# Hagedorn wavepackets and their ladder operators

## Question

After the Born–Oppenheimer separation, let the nuclei move on one scalar potential surface, without coupling to other electronic states. In scaled variables $x\in\mathbb R^d$ and $t$ their wavefunction obeys

$$i\varepsilon\,\partial_t\psi=H\psi,\qquad H=\tfrac12\hat p^{\,2}+V(\hat x),\qquad \hat p=-i\varepsilon\nabla,\quad \varepsilon>0. \tag{1}$$

**Premises.** $V$ is a real polynomial of degree at most two, with constant real symmetric Hessian $G$. The vectors $q,p\in\mathbb R^d$, the complex $d\times d$ matrices $Q,P$ and the real number $S$ are continuously differentiable functions of $t$. At every $t$,

$$Q^TP-P^TQ=0,\qquad Q^*P-P^*Q=2iI. \tag{2}$$

**Conventions.** $T$ is the transpose, a bar the complex conjugate, $*$ the conjugate transpose of a matrix, and $\dagger$ the adjoint of an operator. The inner product is antilinear in its first entry. Operators act on smooth functions that decay rapidly with all derivatives. A dot is $d/dt$, and $y=x-q$. The column of lowering operators is

$$A=-\frac{i}{\sqrt{2\varepsilon}}\left(P^T(\hat x-q)-Q^T(\hat p-p)\right). \tag{3}$$

**Show:**

(a) $A$ and its adjoint satisfy the oscillator commutation relations.

(b) They generate an orthonormal basis $\varphi_k$, $k\in\mathbb N_0^d$, of $L^2(\mathbb R^d)$.

(c) The functions $\psi_k=e^{iS/\varepsilon}\varphi_k$ solve (1) for all $k$ if and only if

$$\dot q=p,\quad \dot p=-\nabla V(q),\quad \dot Q=P,\quad \dot P=-GQ,\quad \dot S=\tfrac12|p|^2-V(q). \tag{4}$$

(d) Apply the result to a model of the vibrational state left by sudden ionisation of N₂.

## Solution to (a): commutation relations

Since $\hat x$ and $\hat p$ are symmetric and $q,p$ are real, taking the adjoint of each component of (3) gives

$$A^\dagger=\frac{i}{\sqrt{2\varepsilon}}\left(P^*(\hat x-q)-Q^*(\hat p-p)\right). \tag{5}$$

Use $[\hat x_l,\hat p_m]=i\varepsilon\delta_{lm}$. The product of the prefactors of $A_j$ and $A_k$ is $-1/(2\varepsilon)$, so

$$[A_j,A_k]=-\frac1{2\varepsilon}\left(-i\varepsilon\,P^TQ+i\varepsilon\,Q^TP\right)_{jk}=-\frac i2\left(Q^TP-P^TQ\right)_{jk}=0 .$$

For $A_j$ and $A_k^\dagger$ the product of the prefactors is $+1/(2\varepsilon)$, so

$$[A_j,A_k^\dagger]=\frac1{2\varepsilon}\left(-i\varepsilon\,P^T\bar Q+i\varepsilon\,Q^T\bar P\right)_{jk}=\frac i2\left(Q^T\bar P-P^T\bar Q\right)_{jk}.$$

The complex conjugate of the second relation in (2) is $Q^T\bar P-P^T\bar Q=-2iI$. Hence

$$[A_j,A_k]=0,\qquad [A_j^\dagger,A_k^\dagger]=0,\qquad [A_j,A_k^\dagger]=\delta_{jk}, \tag{6}$$

where the middle relation is the adjoint of the first.

## Solution to (b): the orthonormal basis

**Step 1: the width matrix.** If $Qv=0$, the second relation in (2) gives

$$2i|v|^2=(Qv)^*Pv-(Pv)^*Qv=0,$$

so $v=0$ and $Q$ is invertible. Define $B=PQ^{-1}$. Multiplying $Q^TP=P^TQ$ by $(Q^T)^{-1}$ from the left and $Q^{-1}$ from the right gives $B=(Q^T)^{-1}P^T=B^T$. Because $B$ is symmetric, $\bar B=B^*$, and therefore

$$\operatorname{Im}B=\frac{B-B^*}{2i}=\frac1{2i}(Q^*)^{-1}\left(Q^*P-P^*Q\right)Q^{-1}=(QQ^*)^{-1}. \tag{7}$$

This matrix is real, being an entrywise imaginary part, and positive definite.

**Step 2: the lowest state.** The condition $A\varphi=0$ reads $Q^T(\hat p-p)\varphi=P^Ty\,\varphi$. Multiplication by $(Q^T)^{-1}$ turns it into

$$-i\varepsilon\nabla\varphi=(p+By)\varphi .$$

As $B$ is symmetric, the function $\exp\left[\frac i\varepsilon\left(\frac12y^TBy+p^Ty\right)\right]$ satisfies this equation. The quotient of any other solution by this function has zero gradient, so the solution is unique up to a constant factor. Choose

$$\varphi_0(x)=(\pi\varepsilon)^{-d/4}(\det Q)^{-1/2}\exp\left[\frac i\varepsilon\left(\tfrac12y^TBy+p^Ty\right)\right], \tag{8}$$

with the square root continuous in $t$. This choice is possible because $\det Q$ is continuous and has no zero. By (7) and the Gaussian integral,

$$\|\varphi_0\|^2=\frac{(\pi\varepsilon)^{-d/2}}{|\det Q|}\int e^{-y^T(QQ^*)^{-1}y/\varepsilon}\,dy=\frac{(\pi\varepsilon)^{-d/2}}{|\det Q|}(\pi\varepsilon)^{d/2}\,|\det Q|=1 .$$

**Step 3: excited states.** Define

$$\varphi_k=\frac1{\sqrt{k!}}\,(A_1^\dagger)^{k_1}\cdots(A_d^\dagger)^{k_d}\varphi_0,\qquad k!=k_1!\cdots k_d!. \tag{9}$$

With $e_j$ the $j$-th unit multi-index, this gives $A_j^\dagger\varphi_k=\sqrt{k_j+1}\,\varphi_{k+e_j}$. Moving $A_j$ to the right through the product with (6) produces one term for each of the $k_j$ factors $A_j^\dagger$, and the last term vanishes because $A_j\varphi_0=0$. Thus

$$A_j\varphi_k=\sqrt{k_j}\,\varphi_{k-e_j},\qquad A_j^\dagger A_j\varphi_k=k_j\varphi_k ,$$

where the first expression is zero for $k_j=0$.

The operator $A_j^\dagger A_j$ is symmetric, so eigenfunctions with different $k_j$ are orthogonal. If $k\neq l$, some component differs, and $\langle\varphi_k,\varphi_l\rangle=0$. The norms follow by induction from $\|\varphi_0\|=1$:

$$\|\varphi_{k+e_j}\|^2=\frac{\langle\varphi_k,A_jA_j^\dagger\varphi_k\rangle}{k_j+1}=\frac{\langle\varphi_k,(A_j^\dagger A_j+1)\varphi_k\rangle}{k_j+1}=\|\varphi_k\|^2=1 .$$

**Step 4: completeness.** Each $A_j^\dagger$ maps a polynomial times $\varphi_0$ to a polynomial times $\varphi_0$ and raises the degree by at most one. The functions $\varphi_k$ with $|k|=k_1+\dots+k_d\le n$ therefore lie in the space of polynomials of degree at most $n$ times $\varphi_0$. They are linearly independent, and their number equals the number of monomials of degree at most $n$, which is the dimension of that space. Hence they span it.

Let $f\in L^2$ be orthogonal to every $\varphi_k$. Then $\int\bar f\,\varphi_0\,(\xi\cdot x)^n\,dx=0$ for every $n$ and every $\xi\in\mathbb R^d$. The partial sums of $e^{-i\xi\cdot x}=\sum_n(-i\xi\cdot x)^n/n!$ are bounded by $e^{|\xi||x|}$. The function $|f||\varphi_0|e^{|\xi||x|}$ is integrable by the Cauchy–Schwarz inequality, since $\varphi_0$ is Gaussian. Dominated convergence gives

$$\int\bar f\,\varphi_0\,e^{-i\xi\cdot x}\,dx=0\qquad\text{for all }\xi .$$

The Fourier transform is injective on $L^1$, so $\bar f\varphi_0=0$ almost everywhere. As $\varphi_0$ has no zero, $f=0$. The $\varphi_k$ are an orthonormal basis.

## Solution to (c): the equations of motion

**Step 1: how the raising operators move.** Let $K=i\varepsilon\partial_t-H$. Then

$$KA_j^\dagger=A_j^\dagger K+D_j,\qquad D=i\varepsilon\dot A^\dagger-[H,A^\dagger], \tag{10}$$

where $\dot A^\dagger$ is the derivative of the parameters in (5). The commutators with $H$ are

$$[H,\hat x]=-i\varepsilon\hat p,\qquad [H,\hat p]=i\varepsilon\nabla V(\hat x)=i\varepsilon\left(\nabla V(q)+G(\hat x-q)\right),$$

so

$$[H,A^\dagger]=\frac{i}{\sqrt{2\varepsilon}}(-i\varepsilon)\left(P^*\hat p+Q^*\nabla V(q)+Q^*G(\hat x-q)\right).$$

Differentiation of (5) gives

$$\dot A^\dagger=\frac{i}{\sqrt{2\varepsilon}}\left(\dot P^*(\hat x-q)-P^*\dot q-\dot Q^*(\hat p-p)+Q^*\dot p\right).$$

Insert both into (10), write $\hat p=(\hat p-p)+p$, and use $Q^*G=(GQ)^*$:

$$D=-\sqrt{\frac{\varepsilon}{2}}\left[(\dot P+GQ)^*(\hat x-q)+(P-\dot Q)^*(\hat p-p)-P^*(\dot q-p)+Q^*(\dot p+\nabla V(q))\right]. \tag{11}$$

**Step 2: the equation for the lowest state.** Differentiate the logarithm of $\psi_0=e^{iS/\varepsilon}\varphi_0$. With $\frac{d}{dt}\log\det Q=\operatorname{tr}(Q^{-1}\dot Q)$ and $\dot y=-\dot q$,

$$\frac{i\varepsilon\partial_t\psi_0}{\psi_0}=-\dot S-\frac{i\varepsilon}2\operatorname{tr}(Q^{-1}\dot Q)-\tfrac12y^T\dot By+\dot q^TBy-\dot p^Ty+p^T\dot q . \tag{12}$$

From $\hat p\psi_0=(p+By)\psi_0$ follows $\hat p^{\,2}\psi_0=\left(|p+By|^2-i\varepsilon\operatorname{tr}B\right)\psi_0$, where $|p+By|^2$ stands for $(p+By)^T(p+By)$. The Taylor expansion of $V$ about $q$ ends at second order, so

$$\frac{H\psi_0}{\psi_0}=\tfrac12|p|^2+p^TBy+\tfrac12y^TB^2y-\frac{i\varepsilon}2\operatorname{tr}B+V(q)+\nabla V(q)^Ty+\tfrac12y^TGy . \tag{13}$$

**Step 3: the equations (4) are sufficient.** Assume (4) and compare (12) with (13) power by power in $y$.

- *Second order.* From $\dot B=\dot PQ^{-1}-PQ^{-1}\dot QQ^{-1}=-G-B^2$, the term $-\frac12y^T\dot By$ equals $\frac12y^T(B^2+G)y$.
- *First order.* $B\dot q-\dot p=Bp+\nabla V(q)$.
- *Zeroth order.* $\operatorname{tr}(Q^{-1}\dot Q)=\operatorname{tr}(Q^{-1}P)=\operatorname{tr}B$, and $-\dot S+|p|^2=\frac12|p|^2+V(q)$.

All terms agree, so $K\psi_0=0$. Every bracket in (11) vanishes, so $D=0$ and $KA_j^\dagger=A_j^\dagger K$. Applying this to $\psi_k=(k!)^{-1/2}(A_1^\dagger)^{k_1}\cdots(A_d^\dagger)^{k_d}\psi_0$ gives $K\psi_k=0$ for every $k$.

The flow (4) also preserves (2), so it is enough to impose (2) at the initial time:

$$\frac{d}{dt}(Q^TP-P^TQ)=P^TP-Q^TGQ+Q^TGQ-P^TP=0,$$

and the same calculation with $*$ in place of $T$ holds because $G$ is real and symmetric.

**Step 4: the equations (4) are necessary.** Assume $K\psi_k=0$ for every $k$. Since $A_j^\dagger\psi_k=\sqrt{k_j+1}\,\psi_{k+e_j}$, equation (10) gives $D_j\psi_k=0$ for every $k$. By Step 4 of part (b), $D_j$ annihilates every polynomial times $\varphi_0$.

By (11), $D_j=a\cdot(\hat x-q)+b\cdot(\hat p-p)+c$ with complex coefficients. Then

$$0=D_j(x_l\varphi_0)-x_lD_j\varphi_0=-i\varepsilon\,b_l\,\varphi_0 ,$$

so $b=0$. What remains is $(a\cdot y+c)\varphi_0=0$, so $a=0$ and $c=0$. For all $j$ together this means

$$\dot Q=P,\qquad \dot P=-GQ,\qquad Q^*v=P^*u,\qquad u=\dot q-p,\quad v=\dot p+\nabla V(q).$$

The third relation is $v=(Q^*)^{-1}P^*u=B^*u=\bar Bu$. Since $u$ and $v$ are real, its imaginary part is $(\operatorname{Im}B)u=0$. By (7) $\operatorname{Im}B$ is positive definite, so $u=0$ and then $v=0$. The zeroth-order terms of (12) and (13) now give $\dot S=\frac12|p|^2-V(q)$. This completes the proof of (4).

**Why a single $k$ is not enough.** Replace $Q,P$ by $e^{i\beta(t)}Q,\,e^{i\beta(t)}P$ with real $\beta$. Relations (2) and the matrix $B$ are unchanged, while $A^\dagger$ gains the factor $e^{-i\beta}$ and $(\det Q)^{-1/2}$ the factor $e^{-id\beta/2}$. Thus $\varphi_k$ gains $e^{-i(|k|+d/2)\beta}$. For a single $k$ this phase is cancelled by adding $\varepsilon(|k|+\frac d2)\beta$ to $S$, so one solution $\psi_k$ does not fix $Q$, $P$ and $S$.

## Solution to (d): a displaced squeezed state after ionisation

**Model.** Take a non-rotating diatomic of the N₂ kind with two atoms of mass 14 amu, hence reduced mass $\mu=$ 7 amu. Neutral molecule and ion have harmonic potentials in the bond length $R$, with minima at $R_0$ and $R_1=R_0+\Delta$. The assumed parameters are the vibrational quanta $\hbar\omega_0=$ 0.3 eV (neutral) and $\hbar\omega_1=$ 0.24 eV (ion), and the shift $\Delta=$ 0.08 Å. Ionisation is taken as sudden: at time $\tau=0$ the neutral vibrational ground state is placed unchanged on the ion's potential. The state is wanted at $\tau=$ 3 fs. The results are those of the model.

**Scaling.** With Bohr radius $a_0$, Hartree energy $E_h$ and electron mass $m_e$, set

$$x=\frac{R-R_1}{a_0},\qquad \varepsilon=\sqrt{\frac{m_e}{\mu}},\qquad t=\frac{\varepsilon E_h\tau}{\hbar},\qquad \Omega_i=\frac{\hbar\omega_i}{\varepsilon E_h}.$$

Because $\hbar^2/(m_ea_0^2)=E_h$, the vibrational Schrödinger equation divided by $E_h$ becomes (1) with $d=1$ and $V=\frac12\Omega_1^2x^2$, the energy zero lying at the ion's minimum. Here $\varepsilon=$ 0.00885.

**Initial data.** Choose

$$q(0)=-\frac{\Delta}{a_0},\quad p(0)=0,\quad Q(0)=\Omega_0^{-1/2},\quad P(0)=i\,\Omega_0^{1/2},\quad S(0)=0 .$$

Then $\bar QP-\bar PQ=2i$, as (2) demands. With these values (3) and (5) give $\frac12\hat p^{\,2}+\frac12\Omega_0^2(\hat x-q)^2=\varepsilon\Omega_0(A^\dagger A+\frac12)$, so $\varphi_0$ is the neutral ground state.

**Evolution.** With $\theta=\Omega_1t=\omega_1\tau$, the solution of (4) is

$$q=q(0)\cos\theta,\qquad p=-\Omega_1q(0)\sin\theta,\qquad S=-\tfrac14\Omega_1q(0)^2\sin2\theta,$$

$$Q=\frac{\cos\theta}{\sqrt{\Omega_0}}+\frac{i\sqrt{\Omega_0}}{\Omega_1}\sin\theta,\qquad P=i\sqrt{\Omega_0}\cos\theta-\frac{\Omega_1}{\sqrt{\Omega_0}}\sin\theta .$$

**Widths.** Solving (3) and (5) for $\hat x$ and $\hat p$ with $\bar QP-\bar PQ=2i$ gives

$$\hat x-q=\sqrt{\tfrac\varepsilon2}\,(QA^\dagger+\bar QA),\qquad \hat p-p=\sqrt{\tfrac\varepsilon2}\,(PA^\dagger+\bar PA).$$

In $\varphi_0$ the variances are therefore $\frac\varepsilon2|Q|^2$ and $\frac\varepsilon2|P|^2$. The standard deviation of the bond length is

$$\sigma(\tau)=a_0\sqrt{\tfrac\varepsilon2}\,|Q|=\sigma(0)\sqrt{\cos^2\theta+\frac{\omega_0^2}{\omega_1^2}\sin^2\theta},\qquad \sigma(0)=\sqrt{\frac{\hbar}{2\mu\omega_0}} .$$

The momentum conjugate to $R$ is $\hbar\hat p/(\varepsilon a_0)$, so the uncertainty product is $\frac\hbar2|Q||P|$. From $\operatorname{Im}(\bar QP)=1$,

$$|Q||P|=\sqrt{1+\left(\operatorname{Re}\bar QP\right)^2},\qquad \operatorname{Re}\bar QP=\tfrac12\left(\frac{\omega_0}{\omega_1}-\frac{\omega_1}{\omega_0}\right)\sin2\theta .$$

**Numbers.**

| Quantity | Value |
|---|---|
| phase angle $\theta$ | 1.09 rad |
| centre $R-R_1=a_0q$ | −0.0367 Å |
| initial width $\sigma(0)$ | 0.0315 Å |
| width of the ion's ground state, $\sqrt{\hbar/(2\mu\omega_1)}$ | 0.0353 Å |
| width $\sigma(\tau)$ | 0.0379 Å |
| uncertainty product in units of $\hbar/2$ | 1.02 |
| action phase $S/\varepsilon$ | −0.524 rad |

The initial packet is displaced from the ion's minimum and narrower than the ion's ground state, hence squeezed in position. At $\tau=$ 3 fs its centre has moved towards the minimum and its width has grown to 0.0379 Å.

The width oscillates about that of the ion's ground state and returns to its initial value twice in each vibrational period of 17.2 fs. The plot shows $\sigma(\tau)$ for $\mu=$ 7 amu, $\hbar\omega_0=$ 0.3 eV and $\hbar\omega_1=$ 0.24 eV. At $\tau=$ 3 fs the packet is still broadening towards its largest width, $\sigma(0)\,\omega_0/\omega_1=$ 0.0394 Å.

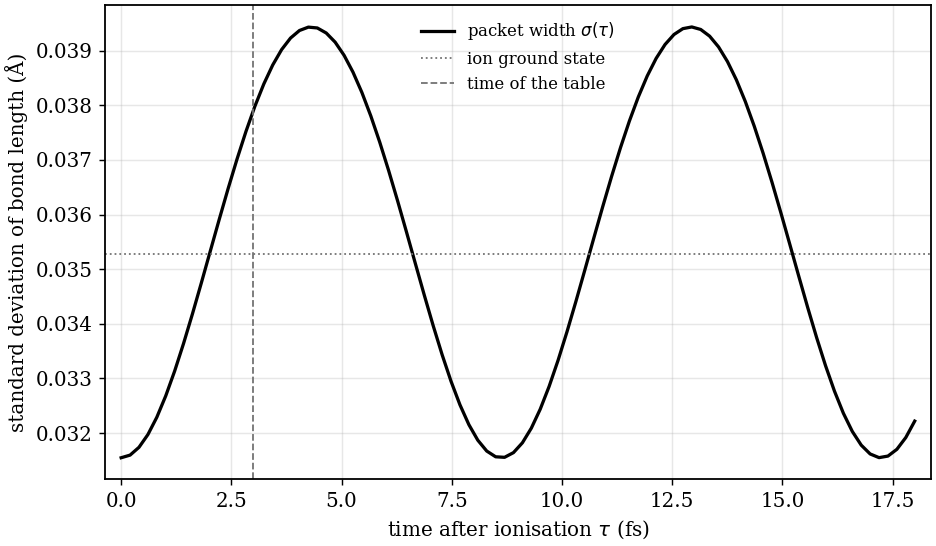

